# Minimum density of metallic tubes for a bundle to match a metal line

A bundle of carbon nanotubes has the same resistance as a metal line of equal length and cross-section when the number of metallic tubes per unit cross-sectional area is

$$n_*=\frac{h}{4e^2\rho}\left(\frac1L+\frac1\lambda\right).\tag{1}$$

Here $\rho$ is the resistivity of the metal line, $L$ the common length, $\lambda$ the backscattering length in a tube, $h$ Planck's constant and $e>0$ the elementary charge. This page derives (1) from a small model: two tight-binding chains per tube, with one kind of scattering site. The model gives the factor 4, the term $1/L$ and a closed form for $\lambda$. We then compare it with the general statement and evaluate it for a wire 10 µm long against cobalt at 15 µΩ cm.

## Premises

1. **Tube.** A metallic tube is an armchair $(m,m)$ tube with one orbital per atom, zero on-site energy and hopping $-t$ (with $t>0$) on every nearest-neighbour bond. The electrons are independent and spin-degenerate.
2. **Bias.** The Fermi level is at $E=0$. We use linear response and take the transmission at that energy, which is the zero-temperature form of the Landauer formula.
3. **Contacts.** Each end of each tube meets a reservoir that fills the incoming states up to its own electrochemical potential and absorbs outgoing electrons without reflection.
4. **Scattering.** A tube contains $N$ elastic scatterers at mean spacing $\ell=L/N$. Between scatterers an electron loses its phase but keeps its energy and direction, so probabilities are combined instead of amplitudes.
5. **Bundle.** The metallic tubes are identical, run the full length and exchange no electrons. All other tubes carry no current. The density $n$ counts metallic tubes per unit area of the whole cross-section $A$, empty space included.
6. **Metal.** The line has resistance $\rho L/A$, with $\rho$ referred to the same area $A$.

## From the tube to two chains

The atoms of an armchair tube lie on rings perpendicular to the axis. With bond length $a$, the rings are $b=\sqrt3\,a/2$ apart. Each ring holds $m$ dimers, meaning pairs of atoms bonded along the circumference. Each dimer takes up a length $3a$ of the circumference, so the diameter is $d=3ma/\pi$. Neighbouring rings are rotated against each other by the angle $\pi/m$.

An atom has three bonds: one to its dimer partner, and one to an atom of the opposite sublattice in each adjacent ring. Give the two atoms of the dimer at angle $\phi$ in ring $j$ the amplitudes $u_je^{i\nu\phi}$ and $w_je^{i\nu\phi}$, where $\nu=0,1,\dots,m-1$ is the angular index. With $\theta=\pi\nu/m$, the Schrödinger equation becomes

$$\begin{aligned}Eu_j&=-t\left[w_j+e^{-i\theta}(w_{j+1}+w_{j-1})\right],\\Ew_j&=-t\left[u_j+e^{i\theta}(u_{j+1}+u_{j-1})\right].\end{aligned}\tag{2}$$

For waves proportional to $e^{iqj}$, with $q$ the phase advance per ring, this gives

$$E^2=t^2\left|1+2e^{i\theta}\cos q\right|^2=t^2\left[(2\cos q+\cos\theta)^2+\sin^2\theta\right].\tag{3}$$

Every band with $\nu\neq0$ therefore has $|E|\ge t\sin(\pi/m)$ and has no propagating state at the Fermi level. The current is carried by the sector $\nu=0$, which has two amplitudes per ring.

In that sector, form $\psi_j=(u_j+\sigma w_j)/\sqrt2$ with $\sigma=\pm1$. The sum and the difference of the two lines of (2) are two uncoupled chains:

$$E\psi_j=-\sigma t\,(\psi_j+\psi_{j+1}+\psi_{j-1}),\qquad E_\sigma(q)=-\sigma t\,(1+2\cos q).\tag{4}$$

Each chain crosses $E=0$ at $q=\pm2\pi/3$. The group velocity is $(b/\hbar)\,dE_\sigma/dq=2\sigma tb\sin q/\hbar$, so one crossing moves to the right and the other to the left. Both have the speed

$$v=\frac{\sqrt3\,tb}{\hbar}=\frac{3ta}{2\hbar}.$$

We call a right-moving branch together with its left-moving partner a *mode*, and we count the two spins separately. Two chains and two spins make **four modes per tube**.

## The conductance of a mode

Let the electrochemical potential of the left reservoir exceed that of the right one by $eV$. Below the lower of the two potentials, right-movers and left-movers are equally occupied and their currents cancel. Inside the window of width $eV$, electrons enter from the left and none enter from the right.

With wave number $k=q/b$, a mode has $dk/2\pi$ states per unit length. If a fraction $\mathcal T_{\rm tot}$ of the injected electrons reaches the far end, the current in the mode has magnitude

$$I_1=e\,\mathcal T_{\rm tot}\int_{\rm window}\frac{dk}{2\pi}\,\frac1\hbar\frac{dE}{dk}=\frac{e^2}{h}\,\mathcal T_{\rm tot}V .$$

The velocity cancels against the density of states. Four modes with equal transmission give the tube resistance

$$R_{\rm tube}=\frac{R_Q}{\mathcal T_{\rm tot}},\qquad R_Q\equiv\frac{h}{4e^2}.\tag{5}$$

The constant $R_Q$ is 6.45 kΩ. Since $\mathcal T_{\rm tot}\le1$, it is a lower bound on the resistance of the model tube at any length.

## One scattering site

As the scatterer, raise the on-site energy of all atoms in ring $j=0$ by $U$. This perturbation is the same all round the ring and the same on both atoms of a dimer, so it conserves both $\nu$ and $\sigma$. Each chain acquires a single impurity site, and the two chains remain uncoupled.

Choose the incident wave to move to the right, $\sigma\sin q>0$, and write

$$\psi_j=e^{iqj}+re^{-iqj}\quad(j\le0),\qquad\psi_j=\tau e^{iqj}\quad(j\ge0).$$

The two forms agree at $j=0$ if $1+r=\tau$. They satisfy (4) at every other site. At the impurity, using $E+\sigma t=-2\sigma t\cos q$, the equation reads

$$-2\sigma t\,\tau\cos q=-\sigma t\left(\tau e^{iq}+e^{-iq}+re^{iq}\right)+U\tau .$$

Substituting $r=\tau-1$ reduces this to $2i\sigma t\sin q\,(\tau-1)=U\tau$, so

$$\tau=\left(1+\frac{iU}{2\sigma t\sin q}\right)^{-1}.$$

At the Fermi level $\sigma\sin q=\sqrt3/2$ in both chains. All four modes thus have the same transmission probability through one site:

$$\mathcal T=|\tau|^2=\frac1{1+s},\qquad s\equiv\frac{1-\mathcal T}{\mathcal T}=\frac{U^2}{3t^2}.\tag{6}$$

The number $s$ is the ratio of reflection to transmission. The chain is symmetric about the impurity, so the same probabilities apply to a wave arriving from the right.

For a tube with this one scatterer, (5) gives $R_{\rm tube}=R_Q(1+s)$. The resistance already has two parts: one that is present without any scattering, and one proportional to the scattering strength.

## Scattering sites in series

The $N$ scatterers divide the tube into segments $i=0,1,\dots,N$. Let $f_i^+$ and $f_i^-$ be the occupations of right-moving and left-moving states in segment $i$, for energies inside the bias window. The two directions have equal speed, so these occupations also measure the fluxes. By premise 4, the scatterer between segments $i-1$ and $i$ imposes

$$\begin{aligned}f_i^+&=\mathcal Tf_{i-1}^++(1-\mathcal T)f_i^-,\\f_{i-1}^-&=(1-\mathcal T)f_{i-1}^++\mathcal Tf_i^-.\end{aligned}\tag{7}$$

Adding the two lines shows that the net flux $J=f_i^+-f_i^-$ is the same in every segment. Putting $f_i^-=f_i^+-J$ into the first line gives

$$f_i^+=f_{i-1}^+-sJ.\tag{8}$$

Premise 3 sets the boundary values $f_0^+=1$ and $f_N^-=0$. The second of these means $f_N^+=J$, so $J$ is the total transmission. Applying (8) $N$ times gives $J=1-NsJ$, or

$$\mathcal T_{\rm tot}=J=\frac1{1+Ns}.\tag{9}$$

For two sites, (9) can also be obtained from amplitudes. With round-trip phase $\varphi$ between the sites, the coherent transmission is $\mathcal T^2/|1-(1-\mathcal T)e^{i\varphi}|^2$. Its average over a uniformly distributed $\varphi$ is $\mathcal T^2/[1-(1-\mathcal T)^2]=1/(1+2s)$, in agreement with (9).

Now write $N=L/\ell$ and define the backscattering length by $Ns=L/\lambda$. Equations (5), (6) and (9) give

$$R_{\rm tube}=R_Q\left(1+\frac L\lambda\right),\qquad\lambda=\frac\ell s=\frac{3t^2}{U^2}\,\ell.\tag{10}$$

No expansion in $U/t$ or in $1/N$ was made. The positions of the scatterers do not appear in (7), so (10) holds for regular and irregular spacing alike. If the scatterers have different strengths $s_i$, the same steps replace $Ns$ by $\sum_is_i$.

To locate the two parts of the resistance, define the local electrochemical potential by the mean occupation $(f_i^++f_i^-)/2$, measured in units of $eV$ above the right reservoir. It is $1-J/2$ in the first segment, falls by $sJ$ at each scatterer and is $J/2$ in the last segment. Each contact therefore takes a fraction $J/2$ of the voltage, and the scatterers take the remaining $NsJ=1-J$. The term $R_Q$ in (10) belongs to the two ends, and the term $R_QL/\lambda$ to the interior.

## Matching the metal line

A cross-section $A$ contains $nA$ metallic tubes in parallel, so

$$R_{\rm bundle}=\frac{R_Q}{nA}\left(1+\frac L\lambda\right).$$

Writing this as $\rho_{\rm eff}L/A$ defines the effective resistivity of the bundle:

$$\rho_{\rm eff}=\frac{R_Q}{n}\left(\frac1L+\frac1\lambda\right).\tag{11}$$

The condition $\rho_{\rm eff}=\rho$ gives (1), and the area drops out. Since $\rho_{\rm eff}$ falls as $n$ rises, $n_*$ is the minimum density at which the bundle conducts at least as well as the metal. In terms of the parameters of the chain,

$$n_*=\frac{h}{4e^2\rho L}\left(1+\frac{NU^2}{3t^2}\right).\tag{12}$$

Two limits follow. Without scatterers, $n_*=R_Q/(\rho L)$: the tube resistance is independent of length, while the metal's resistance grows with it, so a longer wire needs fewer tubes. For $L\to\infty$ at fixed $\lambda$, both resistances grow in proportion to length, and $n_*$ falls to the floor

$$n_\infty=\frac{R_Q}{\rho\lambda}.$$

Between these limits $n_*=n_\infty(1+\lambda/L)$, so the required density is twice the floor at $L=\lambda$.

## Comparison with the general statement

The general statement makes no reference to a lattice or to a particular scatterer. It keeps premises 2, 3, 5 and 6. It takes four modes per tube, in each of which an electron reverses direction with probability $dx/\lambda$ in a distance $dx$, with no memory of phase. Balancing gains and losses of the two streams in the steady state gives

$$\frac{df^+}{dx}=\frac{df^-}{dx}=-\frac{f^+-f^-}{\lambda}.$$

With $f^+(0)=1$ and $f^-(L)=0$, the solution is

$$f^+(x)=1-\frac{x}{L+\lambda},\qquad f^-(x)=\frac{L-x}{L+\lambda}.\tag{13}$$

The transmission is $f^+(L)=\lambda/(L+\lambda)$. Through (5) this gives the resistance in (10), and hence (1).

The chain has $f_i^+=1-isJ$, where $i$ is the segment index. With $s=\ell/\lambda$ and $J=\lambda/(L+\lambda)$, this equals (13) at $x=i\ell$. The small model therefore reproduces the occupations of the general description at these points, as well as its resistance, for every $N$ and every $U$.

| Ingredient | Chain model | General statement |
|---|---|---|
| Four modes | derived from (3) and (4) | premise |
| Backscattering length | $3t^2\ell/U^2$ | parameter |
| Transmission | $1/(1+Ns)$ | $\lambda/(L+\lambda)$ |
| Matching density | equation (12) | equation (1) |

The correspondence fixes the meaning of $\lambda$ in two respects.

- **It is built from the ratio of reflection to transmission.** Dividing the spacing by the reflection probability would give $\ell/(1-\mathcal T)=\lambda+\ell$, which exceeds $\lambda$ by one spacing.
- **It is twice the current relaxation length.** In a uniform tube each stream scatters into the other at the rate $v/\lambda$, so $f^+-f^-$ decays at the rate $1/\tau_{\rm m}=2v/\lambda$. A mean free path defined as $v\tau_{\rm m}$ has to be doubled before it is used in (1).

## Numbers against a cobalt line

The length and the cobalt resistivity are the given conditions. The tube parameters are assumed, so the results for tubes and bundles belong to the model.

| Quantity | Value | Status |
|---|---|---|
| Length $L$ | 10 µm | given |
| Cobalt resistivity $\rho$ | 15 µΩ cm | given |
| Cross-section $A$ | 20 nm × 40 nm | given |
| Tube index $m$ | 10 | assumed |
| Bond length $a$ | 0.14 nm | assumed |
| Hopping $t$ | 3 eV | assumed |
| Ring potential $U$ | 1.5 eV | assumed |
| Mean scatterer spacing $\ell$ | 100 nm | assumed |

The model tube has a diameter of 1.34 nm and a Fermi speed of 9.57 × 10⁵ m/s. Its nearest bands with $\nu\neq0$ begin 0.927 eV from the Fermi level.

By (6), one scatterer has $s$ = 0.0833 and transmits with probability 0.923. The backscattering length is then $\lambda$ = 1.20 µm. The wire contains 100 scatterers, so its total transmission is 0.107 and one tube has a resistance of 60.2 kΩ.

Equation (1) gives

**$n_*$ = 0.0402 nm⁻², or 4.02 × 10¹² cm⁻².**

This is one metallic tube in every 24.9 nm² of cross-section. The term $1/L$ supplies 10.7 % of the required density, the same fraction as the share of the voltage taken by the contacts. Backscattering supplies the rest, which is the floor $n_\infty$ = 0.0359 nm⁻².

In the given cross-section the cobalt line has a resistance of 1.875 kΩ, and $n_*A$ = 32.1. Tubes come in whole numbers, so the smallest bundle that is at least as conductive has 33 metallic tubes. Its resistance is 1.825 kΩ. With one tube fewer it would be 1.882 kΩ, above that of the cobalt line.

## Whether the tubes fit

Place tubes of equal diameter $d$ on a triangular lattice with a gap $\delta$ between their walls, and assign each tube one lattice cell of the cross-section. The cell area is $\sqrt3\,(d+\delta)^2/2$, so the density of all tubes is

$$n_{\rm pack}=\frac{2}{\sqrt3\,(d+\delta)^2}.$$

If a fraction $p$ of the tubes is metallic, then $n=p\,n_{\rm pack}$, and the match requires $p\ge n_*/n_{\rm pack}$. For an assumed gap of 0.35 nm, $n_{\rm pack}$ is 0.406 nm⁻². The table keeps $\lambda$ and $\rho$ fixed and varies the length.

| $L$ (µm) | $N$ | $R_{\rm tube}$ (kΩ) | $n_*$ (nm⁻²) | $n_*/n_{\rm pack}$ |
|---|---|---|---|---|
| 0.1 | 1 | 6.99 | 0.466 | 1.15 |
| 1 | 10 | 11.8 | 0.0789 | 0.194 |
| 10 | 100 | 60.2 | 0.0402 | 0.0990 |
| 50 | 500 | 275 | 0.0367 | 0.0905 |

In the first row the required fraction exceeds 1, so at that length even a fully metallic bundle of these tubes has a higher resistance than the cobalt line. At 10 µm, a metallic fraction of 9.90 % is enough.

For a fixed available density $n$, (1) can be solved for the length at which the two wires are equal:

$$L_c=\left(\frac{n\rho}{R_Q}-\frac1\lambda\right)^{-1}.\tag{14}$$

This length is positive and finite if $n>n_\infty$, and the bundle then has the lower resistance for $L>L_c$. If $n\le n_\infty$, the bundle has the higher resistance at every finite length.

The length $L$ is varied in the plot of the matching density $n_*$, with $\lambda$ = 1.20 µm and $\rho$ = 15 µΩ cm held fixed. For $L\ll\lambda$ the curve follows the result without scatterers, $R_Q/(\rho L)$, and for $L\gg\lambda$ it levels off at the floor $n_\infty$ = 0.0359 nm⁻². A horizontal line at any density above the floor crosses the curve once, at $L_c$; for a fully metallic bundle, $n=n_{\rm pack}$, the crossing lies at 0.116 µm.

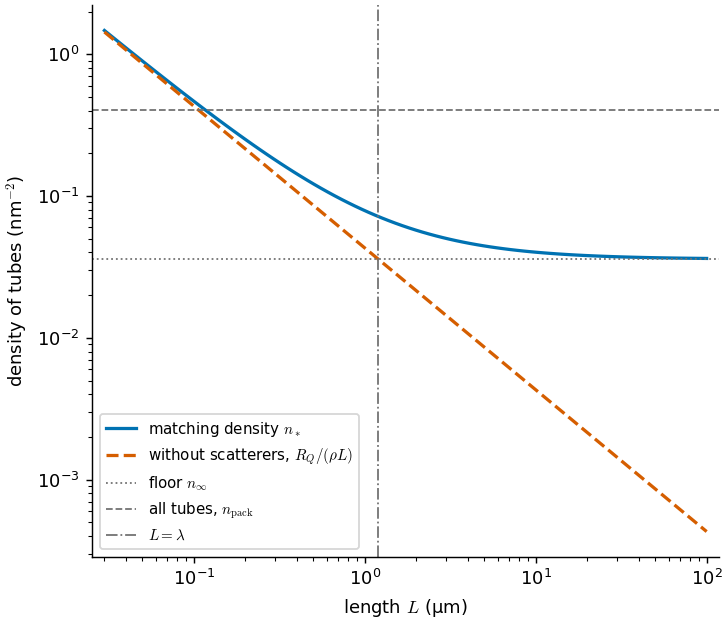

Assume that one tube in 3 is metallic. Then $n$ = 0.135 nm⁻² and $L_c$ = 0.433 µm. At 10 µm, (11) gives an effective resistivity of 4.45 µΩ cm, which is 0.297 times the cobalt value. The metal enters (1) through its resistivity, so this bundle matches or beats a line of copper or any other metal of that length if the line's resistivity is at least 4.45 µΩ cm.

## Relaxing two premises

**Reflecting contacts.** Replace premise 3 by a contact of transmission $\mathcal T_c$ at each end, equal for all modes and with phase lost on either side. Each contact is then one more scatterer in (7), of strength $s_c=(1-\mathcal T_c)/\mathcal T_c$. The two together add a resistance $R_c=2s_cR_Q$ per tube, and the matching density becomes

$$n_{*,c}=\frac1\rho\left(\frac{R_Q+R_c}{L}+\frac{R_Q}{\lambda}\right).\tag{15}$$

Contact reflection raises the coefficient of $1/L$ and leaves the floor $n_\infty$ unchanged. Since $R_c\ge0$, (1) is a lower bound on (15). For an assumed $\mathcal T_c$ = 0.5, $R_c$ is 12.9 kΩ, and the density needed at 10 µm rises by 21.4 % to 0.0488 nm⁻².

**Unequal tubes.** Restore the reflectionless contacts, but let $\lambda$ differ from tube to tube. Conductances in parallel add, so the matching density is

$$\tilde n=\frac{R_Q}{\rho L}\left\langle\frac{\lambda}{L+\lambda}\right\rangle^{-1},\tag{16}$$

where the brackets denote the average over metallic tubes. The transmission $\lambda/(L+\lambda)$ is concave as a function of $\lambda$ and convex as a function of $1/\lambda$. Jensen's inequality, applied once in each variable, gives

$$\frac{R_Q}{\rho}\left(\frac1L+\frac1{\langle\lambda\rangle}\right)\le\tilde n\le\frac{R_Q}{\rho}\left(\frac1L+\left\langle\frac1\lambda\right\rangle\right).\tag{17}$$

As an example, give half of the tubes the length $\lambda(1-\epsilon)$ and the other half $\lambda(1+\epsilon)$, with an assumed $\epsilon$ = 0.5. The arithmetic mean is still 1.20 µm, and the harmonic mean is $\lambda(1-\epsilon^2)$ = 0.900 µm. Against the cobalt line, (16) gives 0.0411 nm⁻². This lies between 0.0402 nm⁻², obtained from (1) with the arithmetic mean, and 0.0521 nm⁻², obtained from (1) with the harmonic mean.